Γ–L repulsion in CuPt-ordered GaInP under pressure

CuPt order in GaInP stacks Ga-rich and In-rich cation layers alternately along one body diagonal of the cubic cell. The doubled period places one L valley at the same wave vector as Γ, and the alternating potential couples the two states. With bare energies E_Γ < E_L and coupling VS, the lower of the two resulting levels is

E₋ = (E_Γ + E_L)/2 − √[((E_L − E_Γ)/2)² + V²S²].

For small S it lies V²S²/(E_L − E_Γ) below E_Γ. Sections 1 to 7 derive this result and its dependence on pressure, and section 8 puts in numbers.

1. Premises and conventions

(a) The alloy contains equal amounts of Ga and In. The cations sit on the sites R of a face-centred cubic lattice with cube edge a. Atomic displacements away from the ideal zinc-blende sites are left out.

(b) The ordering axis is called [111]. One ordered domain fills the crystal, with one value of the order parameter S, where 0 ≤ S ≤ 1.

(c) An electron sees the site-averaged potential: each cation site carries the Ga and In atomic potentials, weighted by the probabilities of finding these atoms there. The atomic potentials are independent of S and of spin.

(d) Of all states with the wave vectors Γ and L, one conduction state of each is kept. The coupling to all other states is left out.

(e) Energies are counted from the valence-band edge of the disordered alloy (S = 0) at the same pressure. The shift of the valence edge by ordering is not part of the model, so the result is a shift of a conduction level and not the full change of the gap.

(f) Pressure is hydrostatic. It shifts E_Γ and E_L linearly and leaves V and S unchanged.

"Lower level" means the lower of the two coupled levels. Their position relative to the X valleys and the remaining L valleys is not examined.

2. Why one L valley folds onto Γ

A cation site is R = (a/2)(n₁, n₂, n₃) with integers nᵢ whose sum is even. The number

m = (n₁ + n₂ + n₃)/2

is therefore an integer, and it labels the (111) layer that contains the site. The L point on the ordering axis is k_L = (π/a)(1, 1, 1). Its scalar product with a site vector is

k_L·R = (π/2)(n₁ + n₂ + n₃) = πm, so exp(i k_L·R) = (−1)^m.

In the ordered crystal with S > 0, even and odd layers differ. The lattice translations that preserve the averaged crystal are those with even m. For all of them exp(i k_L·R) = 1, which is the condition for k_L to be a reciprocal-lattice vector of the ordered crystal. The wave vectors k_L and 0 are then equivalent: this L valley is folded onto Γ.

The other three L points have one component of opposite sign, for example k′ = (π/a)(−1, 1, 1). If the i-th component is the negative one, then

k′·R = πm − πnᵢ.

Choose a translation with nᵢ = 1, a second component 1 and the third component 2. It has m = 2, so it preserves the ordered crystal, yet exp(i k′·R) = −1. Hence k′ is not a reciprocal-lattice vector of the ordered crystal, and these three valleys do not fold onto Γ.

3. Why the coupling is linear in S

Let the probability of finding Ga on a site in layer m be

p_m = [1 + (−1)^m S]/2,

and that of finding In be 1 − p_m. At S = 0 both are 1/2 on every layer. At S = 1 the even layers hold Ga and the odd layers hold In. The average over an even and an odd layer is 1/2 for every S, as the composition requires.

With atomic potentials u_Ga and u_In, the cation part of the potential is

Σ_R [p_m u_Ga(r − R) + (1 − p_m) u_In(r − R)].

Inserting p_m and collecting the terms with and without S gives the total potential

U(r) = U₀(r) + S W(r),
W(r) = (1/2) Σ_R (−1)^m [u_Ga(r − R) − u_In(r − R)].

U₀ contains the anions and the evenly averaged cations. It has the full face-centred cubic periodicity and does not depend on S. The Hamiltonian with U₀ alone defines the Bloch states ψ_Γ and ψ_L and their bare energies E_Γ and E_L. These energies are therefore independent of S as well.

Now shift W by a lattice vector R₀ in layer m₀. Layer numbers add when lattice vectors add. Renaming the summation site R as R + R₀ thus gives

W(r + R₀) = (−1)^m₀ W(r).

The Bloch states obey ψ_Γ(r + R₀) = ψ_Γ(r) and ψ_L(r + R₀) = (−1)^m₀ ψ_L(r). Matrix elements are integrals over a crystal with periodic boundary conditions that admit both wave vectors, and such integrals do not change when the integrand is shifted by R₀. Take m₀ odd:

- The integrand of ⟨ψ_Γ|W|ψ_Γ⟩ changes sign, so the integral equals its own negative and vanishes.
- The integrand of ⟨ψ_L|W|ψ_L⟩ acquires three factors −1, so this integral vanishes too.
- The integrand of ⟨ψ_Γ|W|ψ_L⟩ acquires two factors −1 and is unchanged. Translation symmetry does not force this integral to vanish.

Define V = ⟨ψ_Γ|W|ψ_L⟩ with normalised states, and take V ≠ 0 as a premise. The phase of ψ_L is free, and it is chosen so that V is real and positive. Since W does not contain S, neither does V. The coupling is thus VS, and V is its value at complete order. Ordering adds no diagonal term within the two-state space.

4. The two levels

The states ψ_Γ and ψ_L are orthogonal because they have different wave vectors in the disordered lattice. In this basis the Hamiltonian is the matrix

H = | E_Γ   VS  |
    | VS    E_L |

It is the same for both spin directions, because W does not act on spin. A level E satisfies det(H − E) = 0, that is

(E_Γ − E)(E_L − E) = V²S².

Introduce the mean M = (E_Γ + E_L)/2, the separation Δ = E_L − E_Γ > 0 and the distance e = E − M. Then E_Γ − E = −Δ/2 − e and E_L − E = Δ/2 − e, and their product is e² − Δ²/4. The condition becomes

e² = (Δ/2)² + V²S².

The two roots give

E± = (E_Γ + E_L)/2 ± √[(Δ/2)² + V²S²].

The lower sign is the stated result.

5. The lowering and its small-S form

Let δ = E_Γ − E₋ be the lowering of the Γ-derived level. From section 4,

δ = √[(Δ/2)² + V²S²] − Δ/2.

The two levels have the sum E_Γ + E_L, so the upper level rises by the same amount: E₊ = E_L + δ. Inserting E = E_Γ − δ into the determinant condition gives a compact form,

δ(δ + Δ) = V²S².

To obtain the small-S form, multiply and divide the square-root expression for δ by the sum of its two terms:

δ = V²S² / {√[(Δ/2)² + V²S²] + Δ/2}.

As S → 0 at fixed Δ > 0, the denominator tends to Δ. Therefore

δ → V²S²/Δ = V²S²/(E_L − E_Γ),

in the sense that the ratio of the two sides tends to 1. The next term follows from expanding the square root:

δ = V²S²/Δ − V⁴S⁴/Δ³ + …, for 2VS < Δ.

The compact form also gives the error of the leading term without an expansion. Dividing δ(δ + Δ) = V²S² by δΔ yields

(V²S²/Δ)/δ = 1 + δ/Δ.

For S > 0 the quadratic formula thus overestimates the lowering, by the fraction δ/Δ of the true two-level value. It requires δ to be small compared with Δ.

In the opposite limit, Δ → 0 at fixed S, the square-root expression gives δ → VS. The lowering is then linear in S instead of quadratic.

6. A chain of layers in which the reduction is exact

A ring of N layers, with N even and at least 4, shows folding and repulsion in a Hamiltonian with more than two states. Let ψ_m be the amplitude on layer m, let −t with t > 0 be the hopping energy between neighbours, and let the site energy alternate as (−1)^m VS:

(Hψ)_m = (−1)^m VS ψ_m − t(ψ_{m−1} + ψ_{m+1}).

Apply H to the uniform state, ψ_m = 1, and to the alternating state, ψ_m = (−1)^m:

H(uniform) = −2t (uniform) + VS (alternating),
H(alternating) = +2t (alternating) + VS (uniform).

The two states are mapped onto combinations of themselves, so in this chain the two-level reduction involves no approximation. The uniform state plays the part of Γ with E_Γ = −2t, and the alternating state that of L with E_L = 2t. The result of section 4 gives the lower level −√(4t² + V²S²).

The remaining states form pairs with phase advances k and k + π per layer. The same step gives them bare energies ∓2t cos k and coupling VS, hence levels ±√(4t² cos²k + V²S²). None of these lies below the level found for k = 0, which is therefore the lowest level of the ring.

7. Mixing and pressure

Write the lower state as c_Γ ψ_Γ + c_L ψ_L. The first row of (H − E₋)c = 0 reads

δ c_Γ + VS c_L = 0, so c_L/c_Γ = −δ/(VS).

The weight of L in the normalised lower state is

w = δ²/(V²S² + δ²) = δ/(Δ + 2δ),

where the last step replaces V²S² by δ(δ + Δ). For Δ > 0 and S > 0 this gives 0 < w < 1/2: the lower state is mainly Γ-like.

Let pressure P shift the bare energies as

E_Γ(P) = E_Γ(0) + a_Γ P,
E_L(P) = E_L(0) + a_L P, with a_Γ > a_L.

The separation then shrinks linearly:

Δ(P) = Δ(0) − (a_Γ − a_L)P.

The bare levels meet at P_c = Δ(0)/(a_Γ − a_L), and the ordering E_Γ < E_L assumed so far holds for P < P_c.

To see how the lowering responds, differentiate δ(δ + Δ) = V²S² with respect to Δ at fixed VS:

(2δ + Δ) dδ/dΔ + δ = 0, so dδ/dΔ = −w.

Since dΔ/dP = −(a_Γ − a_L), it follows that

dδ/dP = w(a_Γ − a_L) > 0.

Pressure that moves Γ toward L therefore increases the lowering, although the coupling VS stays fixed. Subtracting this rate from that of E_Γ gives the pressure coefficient of the lower level:

dE₋/dP = a_Γ − w(a_Γ − a_L) = (1 − w)a_Γ + w a_L.

It is the average of the two bare coefficients, weighted by the Γ and L content of the state.

8. Numerical illustration

Consider a model GaInP alloy with order parameter S = 0.5, first at zero pressure and then at P = 2 GPa. All its material parameters are assumed:

- bare energies at zero pressure: E_Γ(0) = 1.9 eV and E_L(0) = 2.1 eV
- pressure coefficients: a_Γ = 90 meV/GPa and a_L = 40 meV/GPa
- coupling at complete order: V = 0.2 eV

The results belong to this model and are not measured properties of GaInP.

The coupling is VS = 100 meV at both pressures. The bare levels would meet at P_c = 4 GPa, so the chosen pressure lies in the range E_Γ < E_L.

At zero pressure:
- separation Δ = 200 meV
- lowering δ = 41.4 meV
- lower level E₋ = 1.859 eV
- L weight w = 0.146
- quadratic estimate V²S²/Δ = 50 meV

At P = 2 GPa:
- bare energies E_Γ = 2.08 eV and E_L = 2.18 eV
- separation Δ = 100 meV
- lowering δ = 61.8 meV
- lower level E₋ = 2.018 eV
- L weight w = 0.276
- quadratic estimate V²S²/Δ = 100 meV

The pressure raises the lower level itself, but it also increases the distance of that level from the bare Γ energy, from 41.4 to 61.8 meV. The quadratic estimate exceeds the two-level value by a factor of 1.21 at zero pressure and 1.62 under pressure. Both factors equal 1 + δ/Δ, so the square-root formula is the one to use for these parameters.

The order parameter S is varied from 0 to 0.5 in the plot of the lowering δ and its quadratic estimate, with V = 0.2 eV and the separation held at Δ = 200 meV for zero pressure and 100 meV for P = 2 GPa. At each pressure the two curves merge at small S, and the quadratic one rises increasingly above the two-level result as S grows. Under pressure the lowering is larger and the quadratic estimate departs from it at smaller S.

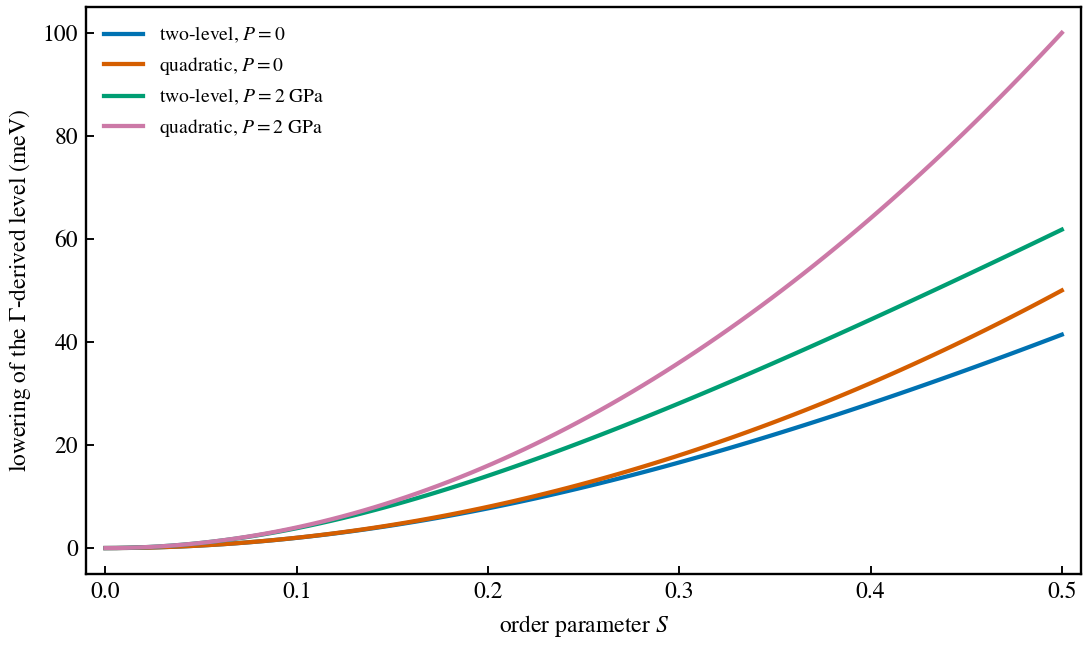

The growing L content lowers the pressure coefficient of the level from 82.7 meV/GPa at zero pressure to 76.2 meV/GPa at 2 GPa. Both values lie between the bare coefficients a_L and a_Γ, as the weighted average requires.